# Worked problem: equalisation time of a resistive bitline pair

## Problem

After a DRAM row is closed, one bitline of a pair stands at the array voltage $V_0$ and the other at 0 V, each uniform along its length. At $t=0$ three switches close at one end of the pair. A wide equaliser of resistance $R_{eq}$ joins the two lines, and a precharge device of resistance $R_p$ ties each line to a rail at $V_p$. The far ends are open.

The tungsten bitlines are represented by a model metal line with an assumed resistivity. The capacitances and switch resistances are assumed too, so all numerical results belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Line length | $L$ | 40 µm | given |
| Line width | $w$ | 20 nm | given |
| Line height | $h$ | 40 nm | given |
| Line resistivity | $\rho$ | 200 Ω·nm | assumed |
| Capacitance of each line to fixed potentials | $C_g$ | 30 fF | assumed |
| Capacitance between the two lines | $C_c$ | 5 fF | assumed |
| Equaliser width | $W$ | 1 µm | given |
| Equaliser resistance times width | $R_{eq}W$ | 2 kΩ·µm | assumed |
| Resistance of each precharge device | $R_p$ | 10 kΩ | assumed |
| Initial difference between the lines | $V_0$ | 1.0 V | given |
| Rail voltage | $V_p$ | 0.55 V | given |
| Allowed residual difference | $\varepsilon$ | 1 mV | given |
| Time budget | $t_b$ | 1.0 ns | given |

Take the two lines as identical and uniform, with distributed resistance and capacitance and with no inductance or leakage. Take the switches as constant resistors that close at the same instant and add no capacitance, and the rail as an ideal voltage source.

**(a)** Derive the decay rates of the voltage difference between the lines.

**(b)** Find the slowest time constant, and its limit for ideal switches of zero resistance.

**(c)** Find the equalisation time $t_{eq}$, after which the difference is below $\varepsilon$ along the whole pair.

**(d)** Can a wider equaliser meet the budget? Can the original switches meet it if they are moved to the middle of the pair?

**(e)** With the switches at the end, how far from the rail is the mean voltage of the far ends at $t_{eq}$?

## Solution

### (a) Modes of the pair

Let $R=\rho L/(wh)$ be the end-to-end resistance of one line. Measure position by $\xi=x/L$, with the switches at $\xi=0$ and the open ends at $\xi=1$. By Ohm's law, the current along line 1 in the direction of increasing $\xi$ is $-(1/R)\,\partial v_1/\partial\xi$.

A slice $d\xi$ of line 1 has capacitance $C_g\,d\xi$ to fixed potentials and $C_c\,d\xi$ to line 2. Charge conservation in such a slice of each line gives

$$C_g\frac{\partial v_1}{\partial t}+C_c\frac{\partial (v_1-v_2)}{\partial t}=\frac1R\frac{\partial^2 v_1}{\partial\xi^2},$$

$$C_g\frac{\partial v_2}{\partial t}+C_c\frac{\partial (v_2-v_1)}{\partial t}=\frac1R\frac{\partial^2 v_2}{\partial\xi^2}.$$

At $\xi=0$ the current leaving each line divides between the equaliser and that line's precharge device:

$$\frac1R\frac{\partial v_1}{\partial\xi}=\frac{v_1-v_2}{R_{eq}}+\frac{v_1-V_p}{R_p},\qquad \frac1R\frac{\partial v_2}{\partial\xi}=\frac{v_2-v_1}{R_{eq}}+\frac{v_2-V_p}{R_p}.$$

At $\xi=1$ no current flows, so both gradients vanish.

Define the difference $u=v_1-v_2$ and subtract the equations of line 2 from those of line 1. The rail voltage cancels, leaving a diffusion equation:

$$RC\,\frac{\partial u}{\partial t}=\frac{\partial^2u}{\partial\xi^2},\qquad C=C_g+2C_c. \tag{1}$$

Its boundary conditions are

$$\left.\frac{\partial u}{\partial\xi}\right|_{0}=\beta\,u(0,t),\qquad \left.\frac{\partial u}{\partial\xi}\right|_{1}=0,\qquad \beta=R\left(\frac{2}{R_{eq}}+\frac1{R_p}\right), \tag{2}$$

and it starts from $u(\xi,0)=V_0$.

Both $C_c$ and $1/R_{eq}$ enter twice, because charge taken from one line through either element is delivered to the other. The capacitance $C$ that governs equalisation is therefore the differential capacitance per line. It is convenient to define an effective switch resistance $R_s=(2/R_{eq}+1/R_p)^{-1}$, so that $\beta=R/R_s$. We call the equaliser wide when $\beta>1$.

Now seek solutions $u=\phi(\xi)\exp(-k^2t/RC)$. Equation (1) requires $\phi''=-k^2\phi$. Multiplying by $\phi$, integrating by parts and using (2) gives

$$k^2\int_0^1\phi^2\,d\xi=\int_0^1\phi'^2\,d\xi+\beta\,\phi(0)^2>0,$$

so $k$ is real and every mode decays. The open end selects $\phi=\cos[k(1-\xi)]$. The condition at the switches then reads $k\sin k=\beta\cos k$, which gives the decay rates:

$$\boxed{\;k_n\tan k_n=R\left(\frac{2}{R_{eq}}+\frac1{R_p}\right),\qquad \frac1{\tau_n}=\frac{k_n^2}{RC}\;} \tag{3}$$

The function $k\tan k$ rises from zero to infinity on each interval $(n-1)\pi<k<(n-\tfrac12)\pi$, with $n=1,2,\dots$, and is negative between these intervals. Each interval thus holds one root $k_n$, and $k_1<\pi/2$ belongs to the slowest mode.

### (b) The slowest time constant

The line resistance is

$$R=\frac{200\ \Omega\,\text{nm}\times 40\ \mu\text{m}}{20\ \text{nm}\times 40\ \text{nm}}=10\ \text{k}\Omega.$$

The differential capacitance is $C=30\ \text{fF}+2\times 5\ \text{fF}=40\ \text{fF}$. Since 1 kΩ × 1 fF = 1 ps, the product is $RC$ = 400 ps. The equaliser has $R_{eq}$ = 2 kΩ, so

$$\beta=10\ \text{k}\Omega\times\left(\frac{2}{2\ \text{k}\Omega}+\frac{1}{10\ \text{k}\Omega}\right)=11,$$

and $R_s$ = 909 Ω. Solving (3) numerically between 0 and $\pi/2$ gives $k_1$ = 1.441. Hence

$$\tau_1=\frac{400\ \text{ps}}{(1.441)^2}=192.7\ \text{ps}.$$

For ideal switches $\beta\to\infty$ and $k_1\to\pi/2$, so the slowest time constant tends to

$$\boxed{\;\tau_\infty=\frac{4RC}{\pi^2}\;} \tag{4}$$

which is 162.1 ps here. It stays finite because the charge at the far end must still cross the line's own resistance.

The root can also be bracketed by hand. For $n=1$, equation (3) is equivalent to $k_1+\arctan(k_1/\beta)=\pi/2$. Since $0<\arctan y<y$ for positive $y$, the root lies between $(\pi/2)/(1+1/\beta)$ and $\pi/2$. Therefore

$$\frac{4RC}{\pi^2}<\tau_1<\frac{4RC}{\pi^2}\left(1+\frac{R_s}{R}\right)^2. \tag{5}$$

The upper bound is 192.9 ps, which exceeds the computed $\tau_1$ by 0.094 %.

In the opposite limit, $R\to0$ at fixed $R_s$, we have $k_1^2/\beta\to1$, and $\tau_1$ tends to the lumped value $R_sC$ = 36.4 ps. The distributed pair is slower than this by a factor of 5.3, so the line resistance has to be kept when this equaliser is sized.

### (c) The equalisation time

The spatial equation with the conditions (2) is a regular Sturm–Liouville problem, so its modes are orthogonal and complete on $0\le\xi\le1$. We can therefore write

$$u(\xi,t)=V_0\sum_{n=1}^{\infty}A_n\cos[k_n(1-\xi)]\,e^{-t/\tau_n}. \tag{6}$$

Projecting the uniform initial state on mode $n$ gives

$$A_n=\frac{\int_0^1\cos[k_n(1-\xi)]\,d\xi}{\int_0^1\cos^2[k_n(1-\xi)]\,d\xi}=\frac{4\sin k_n}{2k_n+\sin2k_n}. \tag{7}$$

The first three modes are:

| $n$ | $k_n$ | $\tau_n$ (ps) | $A_n$ |
|---|---|---|---|
| 1 | 1.441 | 193 | 1.264 |
| 2 | 4.337 | 21.3 | −0.398 |
| 3 | 7.270 | 7.57 | 0.216 |

**Where the difference is largest.** The maximum principle for the diffusion equation keeps $u\ge0$. The gradient $\partial u/\partial\xi$ obeys the same equation. It starts at zero, vanishes at $\xi=1$ and equals $\beta u\ge0$ at $\xi=0$, so the same principle keeps it non-negative. The difference is thus largest at the far end, where every cosine in (6) equals 1.

**How many modes are needed.** For $n\ge2$ we have $k_n>(n-1)\pi$ and $\sin2k_n\ge0$, so $|A_n|\le2/k_n<2/\pi$. Put $q=\exp(-\pi^2t/RC)$. The exponential of mode $n$ is then smaller than $q^{n-1}$, and summing the geometric series bounds all the higher modes together:

$$|u-u_{\text{first mode}}|<\frac{2V_0}{\pi}\,\frac{q}{1-q}. \tag{8}$$

At $t=t_b$ this bound is 1.2 × 10⁻¹¹ V, less than a millionth of $\varepsilon$. It falls with time and does not depend on $\beta$, so we keep the first mode alone whenever $t/RC$ is at least $t_b/RC$ = 2.5.

**Result.** Setting $V_0A_1e^{-t/\tau_1}=\varepsilon$ gives

$$\boxed{\;t_{eq}=\frac{RC}{k_1^2}\,\ln\frac{A_1V_0}{\varepsilon}\;} \tag{9}$$

With the data,

$$t_{eq}=192.7\ \text{ps}\times\ln\frac{1.264\times 1.0\ \text{V}}{1\ \text{mV}}=1.38\ \text{ns}.$$

The pair misses the budget of 1.0 ns.

**What the switch end shows.** In the first mode, the difference at the switches is a fraction $\cos k_1$ = 0.130 of that at the far end. At $t_b$ it is 0.916 mV, inside the tolerance, while the far end still holds 7.05 mV.

Suppose the switches open at that moment. With no current at either end, (1) conserves $\int_0^1u\,d\xi$, and the difference relaxes to its average along the pair:

$$\bar u=V_0A_1\frac{\sin k_1}{k_1}\,e^{-t_b/\tau_1}=4.86\ \text{mV}.$$

This exceeds $\varepsilon$. A reading at the switch end would pass the pair at $t_b$, yet the difference there would climb back out of tolerance after release.

### (d) Width and position of the equaliser

**Changing the width.** With $R_{eq}$ inversely proportional to $W$ and with $R_p$ fixed, equations (3), (7) and (9) give:

| $W$ (µm) | $\beta$ | $k_1$ | $\tau_1$ (ps) | $t_{eq}$ (ns) |
|---|---|---|---|---|
| 0.25 | 3.50 | 1.232 | 263 | 1.87 |
| 0.50 | 6 | 1.350 | 220 | 1.57 |
| 1.0 | 11 | 1.441 | 193 | 1.38 |
| 2.0 | 21 | 1.500 | 178 | 1.27 |
| 4.0 | 41 | 1.533 | 170 | 1.22 |
| $\infty$ | $\infty$ | $\pi/2$ | 162 | 1.16 |

The last row uses $A_1=4/\pi$, which gives

$$t_\infty=\frac{4RC}{\pi^2}\ln\frac{4V_0}{\pi\varepsilon}. \tag{10}$$

This is a lower bound for every width. To see it, subtract the ideal-switch solution from the solution for finite $\beta$. The result obeys (1), starts at zero, is non-negative at $\xi=0$ and has zero gradient at $\xi=1$. By the maximum principle it stays non-negative, so a finite switch leaves at least as large a difference as an ideal one.

Doubling the original width shortens $t_{eq}$ by 7.6 %, and an ideal switch shortens it by 16 %. Because $t_\infty$ exceeds $t_b$, no width meets the budget while the switches sit at one end.

**Moving the switches to the middle.** Both ends are now open. The initial state is symmetric about the midpoint, so each half of the pair supplies half of every switch current. Each half is then the problem already solved, with line resistance $R/2$, capacitance $C/2$ and switch resistances $2R_{eq}$ and $2R_p$:

$$\beta_{mid}=\frac R2\left(\frac{2}{2R_{eq}}+\frac1{2R_p}\right)=\frac\beta4,\qquad \tau_{mid}=\frac{RC}{4k_{mid}^2}.$$

Here $\beta_{mid}$ = 2.75, for which the first root is $k_{mid}$ = 1.169 and the amplitude (7) is 1.204. Thus $\tau_{mid}$ = 73.2 ps and

$$t_{eq,mid}=73.2\ \text{ps}\times\ln\frac{1.204\times 1.0\ \text{V}}{1\ \text{mV}}=0.519\ \text{ns}.$$

The scaled time for a half line is $4t_{eq,mid}/RC$ = 5.2, inside the single-mode range found in (c). The same switches now meet the budget. The gain is a factor of 2.7, less than the factor of 4 in the resistance–capacitance product, because the smaller $\beta$ also lowers the first root.

As the equaliser widens, the equalisation time with the switches at the end levels off towards $t_\infty$ = 1.16 ns and never reaches the budget, whereas with the switches in the middle it crosses the budget well below the original width of 1 µm. Both curves show the single-mode result against $W$, with $RC$ = 400 ps, $R_p$ = 10 kΩ and $R_{eq}W$ = 2 kΩ·µm held fixed.

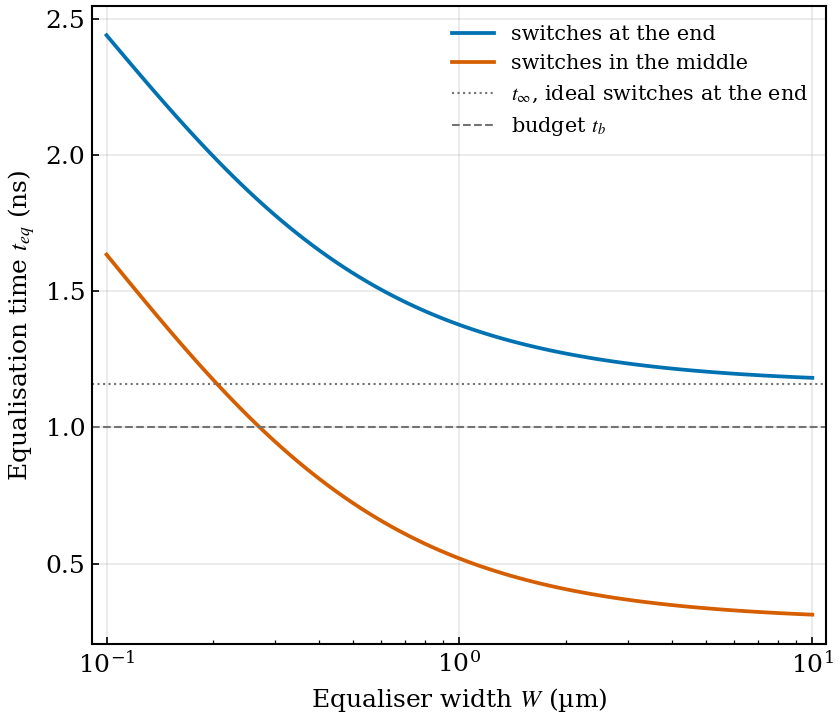

### (e) The mean voltage

Return to switches at the end and define the common-mode offset $m=(v_1+v_2)/2-V_p$. Adding the equations of the two lines cancels both $C_c$ and $R_{eq}$:

$$RC_g\frac{\partial m}{\partial t}=\frac{\partial^2m}{\partial\xi^2},\qquad \left.\frac{\partial m}{\partial\xi}\right|_0=\frac{R}{R_p}\,m(0,t),\qquad \left.\frac{\partial m}{\partial\xi}\right|_1=0.$$

This is the problem (1) and (2) with $C$ replaced by $C_g$ and $\beta$ by $R/R_p$ = 1. The first root is $k_c$ = 0.860, its amplitude is $A_c$ = 1.119, and

$$\tau_c=\frac{RC_g}{k_c^2}=\frac{300\ \text{ps}}{(0.860)^2}=405\ \text{ps}.$$

The initial offset is $m_0=V_0/2-V_p$ = −50 mV. The scaled time $t_{eq}/RC_g$ = 4.6 again lies in the single-mode range, so at the far end

$$m(1,t_{eq})=m_0A_c\,e^{-t_{eq}/\tau_c}=−1.87\ \text{mV}.$$

When the lines agree with each other to 1 mV, their mean at the far end is still 1.87 mV below the rail. For identical lines $u$ and $m$ obey separate equations, so this offset adds nothing to the difference. Its time constant is 2.1 times $\tau_1$ and contains no $R_{eq}$: widening the equaliser leaves it unchanged, while lowering $R_p$ shortens it towards $4RC_g/\pi^2$.